Stretch a hydrogen molecule to 5.0 bohr, but keep its ↑ and ↓ electrons in the same spatial orbital. How strongly does the energy favour letting the two orbitals differ? Mix a little of the empty orbital into the occupied one, with opposite signs for the two spins and total squared amplitude $c^2$. To second order, the energy changes by

$$\Delta E = C c^2, \qquad C = D + 2k,$$

where $D$ is the gap between the orbitals and $k$ the triplet coupling, $K_{\uparrow\uparrow}-K_{\uparrow\downarrow}$. The curvature $C$ is not plotted, but it can be measured with a ruler. The black line is $k=-D/2$, where $C=0$, so $C$ is twice the height of a point above that line, and negative below it.

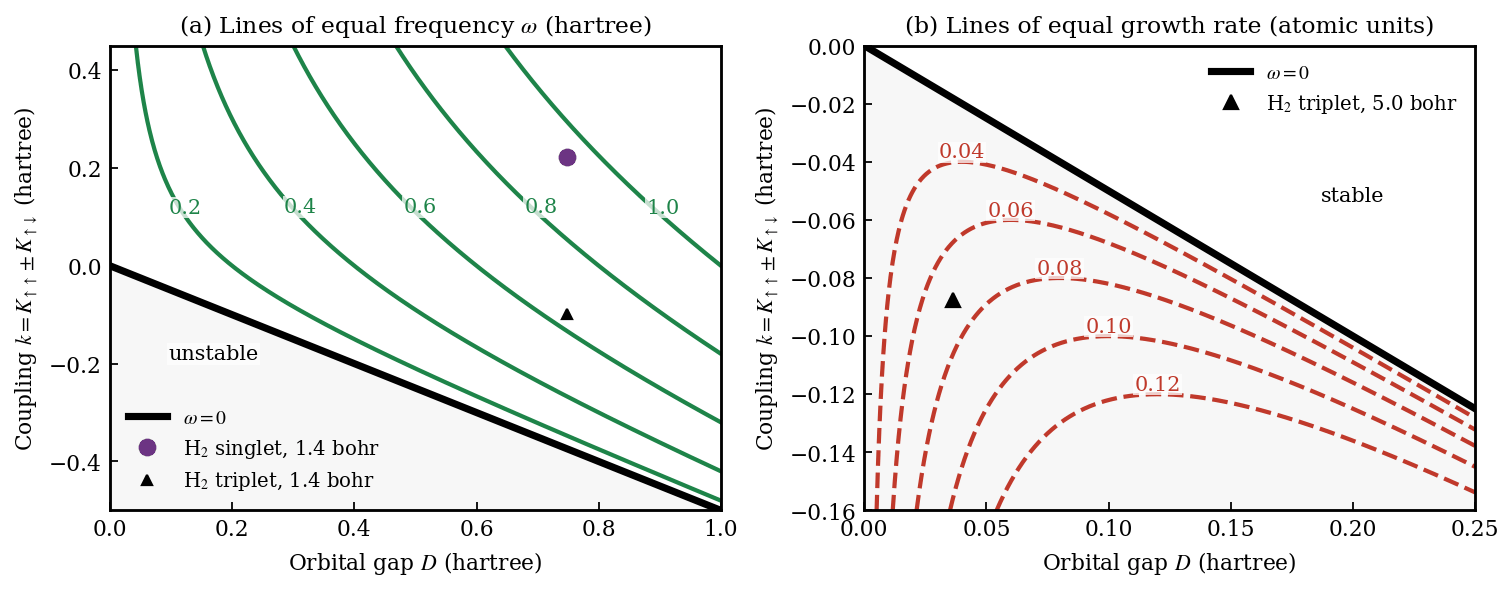

In panel (b), read the vertical distance from the triangle up to the black line, double it and attach a minus sign. You should get about $-0.14$ hartree. The shared orbital sits on an energy maximum along this direction.

The dashed curves let you test the estimate. In time, the mixing obeys $\ddot s = -DC\,s$, so for negative $C$ it grows at the rate $\sqrt{D|C|}$. Put in your values, and see whether the result fits between the two dashed curves that enclose the triangle.

Now slide the triangle to the left at constant $k$. The black line climbs away from it, so the energy maximum becomes sharper. Yet the triangle crosses curves with smaller and smaller labels: the escape slows down. In the equation of motion $C$ acts as a stiffness and $D$ as an inverse mass, and a shrinking gap makes the motion sluggish. A steeper way down need not be a faster one.

Repeat the measurement for the triangle in panel (a), at 1.4 bohr. Its sign tells you what the shorter bond does to the shared orbital. (Both molecules were calculated with a local density functional and only two spatial orbitals, so the numbers belong to that model.)